# Abrupt current steering and the energy crossover between current-mode logic and CMOS

A current-mode gate draws its tail current whether or not its data change, so a long clock cycle costs it energy. A static CMOS gate pays when its output rises. With equal load $C$ and supply $V_{DD}$, and with a path of $N$ stages clocked at its limit, the energies per gate and cycle are

$$E_{\rm CML}=N\ln 2\;C\,\Delta V\,V_{DD},\qquad E_{\rm CMOS}=a\,C\,V_{DD}^2 ,$$

so current mode uses less energy if $N\ln 2\,\Delta V<a\,V_{DD}$. The factor $\ln 2$ rests on an assumption: the differential pair moves its whole tail current from one side to the other at the instant its input crosses zero. Below, that assumption is replaced by steering over a finite input range.

## Premises and conventions

- Each current-mode stage has tail current $I$, two load resistors $R$ to $V_{DD}$, and a capacitance $C$ from each output to ground. The swing $\Delta V=IR$ is single-ended, so the differential output runs from $-\Delta V$ to $+\Delta V$.
- The path is a three-stage multiplexer. Its select inputs are held while data pass, so each stage acts as one differential pair with the full tail current.
- Delay is measured from the zero crossing of the differential input to that of the differential output. The clock limit is $N$ such delays, without register overhead, for a transition that follows a long constant run of data.
- The driver of the first stage delivers the same waveform as the stages themselves.
- The CMOS gate has one output with load $C$ and full swing. The activity $a$ is the number of rising output transitions per cycle. Each rise draws the charge $CV_{DD}$ from the supply; leakage and short-circuit current are left out.

## Where the assumption enters

Let $v_1$ and $v_2$ be the output voltages and $I_1$ and $I_2$ the currents that the pair draws from them, with $I_1+I_2=I$. Each node obeys

$$C\frac{dv_k}{dt}=\frac{V_{DD}-v_k}{R}-I_k .$$

**The sum gives the power.** Adding the two equations gives

$$RC\,\frac{d(v_1+v_2)}{dt}+(v_1+v_2)=2V_{DD}-IR .$$

The right side is constant, so a sum that starts at its steady value $2V_{DD}-IR$ stays there. The supply current, $(2V_{DD}-v_1-v_2)/R$, then equals $I$ at every moment, even during a transition. The energy per cycle of length $T$ is therefore $I\,V_{DD}\,T$. This step used $I_1+I_2=I$ and made no use of how quickly the current is steered.

**The difference gives the delay.** Write $y=(v_1-v_2)/\Delta V$, $\tau=RC$ and $\theta=t/\tau$. Let $g=(I_2-I_1)/I$ be the steering function, with the input polarity chosen so that a positive input gives positive $g$. Subtracting the node equations gives

$$\frac{dy}{d\theta}+y=g .$$

If steering is abrupt, $g$ jumps from $-1$ to $+1$ at the input crossing, $\theta=0$. A node settled at $y=-1$ then follows

$$y=1-2e^{-\theta},$$

which crosses zero at $\theta=\ln 2$. The period is $T=N\tau\ln 2$. Since $I\tau=IRC=C\,\Delta V$, the energy $I\,V_{DD}\,T$ becomes $N\ln 2\,C\,\Delta V\,V_{DD}$.

The assumption thus enters through the delay and leaves the power untouched. Any correction to the delay carries over to the energy in the same proportion.

## Steering over a finite input range

Let $x$ be the differential input divided by $\Delta V$. Replace the jump by a function $g(x)$ that is continuous and odd, does not decrease, and equals $\pm1$ outside the window $|x|<w$, with $w<1$. The voltage $V_s=w\,\Delta V$ is the differential input at which steering is complete.

### The input waveform inside the window

The input comes from a preceding stage of the same kind. Once that stage has finished steering, its output relaxes exponentially towards $+1$. With $\theta=0$ at the moment this output crosses zero, the curve is

$$x(\theta)=1-e^{-\theta},\qquad\text{so}\qquad e^{\theta}=\frac{1}{1-x}.$$

The window opens at $\theta=-\ln(1+w)$ and closes at $\theta=-\ln(1-w)$. The condition under which this waveform covers the whole window is derived below.

### The output waveform

The solution for a node that was settled in the distant past is

$$y(\theta)=\int_{-\infty}^{\theta}e^{-(\theta-u)}\,g(x(u))\,du .$$

Integrate by parts. After the window has closed, $g=1$ and

$$y(\theta)=1-e^{-\theta}\int e^{u}\,\frac{dg}{du}\,du=1-2M e^{-\theta},$$

where the integral runs over the window and

$$M=\frac12\int_{-w}^{w}\frac{g'(x)}{1-x}\,dx=\int_0^w\frac{g'(x)}{1-x^2}\,dx .$$

The first form of $M$ uses $e^u=1/(1-x)$. The second uses the evenness of $g'$, which pairs the points $x$ and $-x$. The output crosses zero at

$$\theta_d=\ln(2M)=\ln 2+\ln M .$$

Measured from its own crossing, the output is again $1-e^{-\theta}$. The next stage receives the waveform that was put in, and every stage has the same delay.

The weight $g'$ integrates to 1 between $0$ and $w$, and the factor $1/(1-x^2)$ is at least 1. Hence $M\ge1$. Finite steering of this kind does not shorten the delay, and the uncorrected crossover is the most favourable one for current mode.

### When the waveform covers the window

A stage finishes steering at $-\ln(1-w)$ after its input crossing. Its output crosses zero at $\ln(2M)$, and the next stage's window opens $\ln(1+w)$ before that. Steering in successive stages does not overlap if

$$\ln(2M)-\ln(1+w)\ge-\ln(1-w),\qquad\text{or}\qquad 2M\ge\frac{1+w}{1-w}.$$

Because $M\ge1$, the condition $w\le 1/3$ is sufficient. It also ensures that a stage's output crosses zero after its own window has closed, as the formula for $\theta_d$ requires.

## The first correction

Expand $1/(1-x^2)$ in the second form of $M$:

$$M=1+m_2+O(w^4),\qquad m_2=\int_0^w x^2 g'(x)\,dx .$$

There is no term linear in $w$. Current steered before the input crossing and current steered after it have opposite first-order effects on the delay, and for an odd $g$ they cancel. What remains is the second moment of the steering window. To this order $\ln M=m_2$, so

$$E_{\rm CML}=N\,C\,\Delta V\,V_{DD}\left(\ln 2+m_2\right),$$

and current mode uses less energy if

$$N\,\Delta V\left(\ln 2+m_2\right)<a\,V_{DD}.$$

The fractional increase in energy is $m_2/\ln 2$. At a given steering curve $g(x)$ it contains neither $N$, $C$ nor $V_{DD}$: a longer path accumulates extra delay in the same proportion as it accumulates delay.

### Linear steering

Take $g=x/w$ inside the window. Then $g'=1/w$, and the integrals give

$$M=\frac{\operatorname{artanh}w}{w},\qquad m_2=\frac{w^2}{3},\qquad \ln M=\frac{w^2}{3}+O(w^4).$$

The slope of the static transfer curve at its centre is the differential gain $A=1/w=\Delta V/V_s$. In terms of it, the first correction to the delay is $\tau A^{-2}/3$, and the condition $w\le1/3$ reads $1/A\le1/3$.

### A square-law pair

The same formula handles a pair of square-law transistors. Let their overdrives be $p$ and $r$ and their currents $kp^2$ and $kr^2$. The tail fixes $k(p^2+r^2)=I$, and the differential input is $p-r$. Steering is complete when one overdrive reaches zero, so $V_s^2=I/k=p^2+r^2$. With $z=(p-r)/V_s$, the identity $(p+r)^2=2(p^2+r^2)-(p-r)^2$ gives

$$g=\frac{p^2-r^2}{p^2+r^2}=z\sqrt{2-z^2},\qquad |z|\le1 .$$

Here $z=x/w$. Integrating by parts,

$$m_2=w^2\left(1-2\int_0^1 z^2\sqrt{2-z^2}\,dz\right)=\left(1-\frac{\pi}{4}\right)w^2 ,$$

where the substitution $z=\sqrt2\sin\alpha$ turns the integral into $\int_0^{\pi/4}\sin^2 2\alpha\,d\alpha=\pi/8$. For the same window, this coefficient is smaller than the $1/3$ of linear steering, because the square-law pair moves more of its current near the centre.

## Size in the three-stage multiplexer

The multiplexer has $N=$ 3 and $V_{DD}=$ 1.2 V. The remaining parameters belong to a model circuit:

- an assumed activity $a=$ 0.5, which corresponds to data that change in every cycle;
- an assumed swing $\Delta V=$ 0.28 V;
- an assumed full-steering voltage $V_s=$ 0.08 V.

These give $w=$ 0.2857, which satisfies $w\le1/3$. For linear steering, the first correction adds $w^2/3=$ 0.0272 to $\ln2=$ 0.6931. The current-mode energy rises by 3.93 percent.

The table gives the delay per stage in units of $\tau$, the current-mode energy per gate and cycle in units of $CV_{DD}^2$, and the ratio of that energy to the CMOS energy.

| Steering model | Delay$/\tau$ | $E_{\rm CML}/(CV_{DD}^2)$ | $E_{\rm CML}/E_{\rm CMOS}$ |
|---|---|---|---|
| Abrupt | 0.6931 | 0.4852 | 0.9704 |
| Linear, first correction | 0.7204 | 0.5043 | 1.009 |
| Linear, full $\ln(2M)$ | 0.7214 | 0.5050 | 1.010 |
| Square law, full $\ln(2M)$ | 0.7112 | 0.4978 | 0.9956 |

With abrupt steering, current mode uses less energy than CMOS. With linear steering it uses more, and the first correction is enough to reverse the verdict. With the square-law pair and the same $V_s$, the delay still increases, but the ratio stays below 1. In this model circuit, the choice between the families depends on the shape of the steering curve as well as on its width.

## How far the crossover moves

Keep the tail current and the transistors fixed, and set the swing by choosing $R$. Then $V_s$ is constant while $w=V_s/\Delta V$ changes. For linear steering, the energy to first correction is

$$E_{\rm CML}=N\,C\,V_{DD}\left(\ln2\,\Delta V+\frac{V_s^2}{3\,\Delta V}\right).$$

The second term grows as the swing is reduced, so part of the saving from a smaller swing is lost. The derivative of the bracket with respect to $\Delta V$ is $\ln2-w^2/3$. It is positive for $w\le1/3$, so a smaller swing still lowers the energy in that range.

Abrupt steering puts the crossover at

$$\Delta V_0=\frac{a\,V_{DD}}{N\ln2}.$$

To find the shifted crossover, set the bracket equal to $aV_{DD}/N$ and insert $\Delta V=\Delta V_0+\delta$. To lowest order in $V_s^2$, this leaves $\ln2\,\delta+V_s^2/(3\Delta V_0)=0$, which gives

$$\Delta V_\times=\Delta V_0-\frac{V_s^2}{3\ln2\,\Delta V_0}.$$

For the model multiplexer, $\Delta V_0=$ 0.2885 V, and this formula gives $\Delta V_\times=$ 0.2779 V. Solving the condition with the full $\ln(2M)$ gives 0.2770 V. The assumed swing lies between the uncorrected and the corrected crossover, which is why the verdict changes.

At what swing does current mode lose its energy advantage for each steering curve? The plot shows $E_{\rm CML}/E_{\rm CMOS}$ against $\Delta V$ at fixed $N=$ 3, $V_{DD}=$ 1.2 V, $a=$ 0.5 and $V_s=$ 0.08 V, with the full $\ln(2M)$ for both finite-width models. As the swing grows, the linear pair reaches equal energy first, the square-law pair next and abrupt steering last; at the assumed swing of 0.28 V, only the linear pair lies above the line of equal energy.

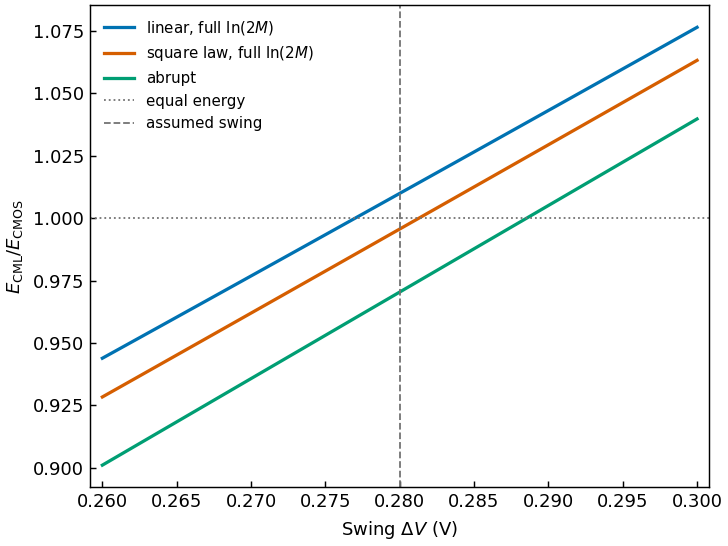

## A steering requirement for the pair

The result can also be read as a limit on $V_s$ at a chosen swing. For linear steering, the first-corrected condition becomes

$$V_s<\Delta V\sqrt{3\left(\frac{a\,V_{DD}}{N\,\Delta V}-\ln2\right)} ,$$

provided that the bracket is positive and $w\le1/3$. A negative bracket means that current mode loses even with abrupt steering.

At the assumed swing, the limit is 0.0705 V from this formula and 0.0696 V from the full $\ln(2M)$. The latter corresponds to a differential gain of 4.03, which the pair has to exceed. The assumed linear pair has a gain of 3.50, so it misses the requirement.

A design check under the premises above takes three steps:

1. Compute $aV_{DD}/(N\,\Delta V)$ and compare it with $\ln2$. If it is smaller, current mode uses more energy for every steering function considered here.
2. If it is larger, find the second moment $m_2$ of the pair's steering curve, with the input voltage scaled to $\Delta V$, and confirm that $w\le1/3$.
3. Compare $aV_{DD}/(N\,\Delta V)$ with $\ln2+m_2$. If the two are close, evaluate the integral for $M$ and use $\ln(2M)$ in place of $\ln2+m_2$.

In the multiplexer, the first step compares 0.7143 with 0.6931 and favours current mode. The third compares the same number with 0.7204 for linear steering and favours CMOS.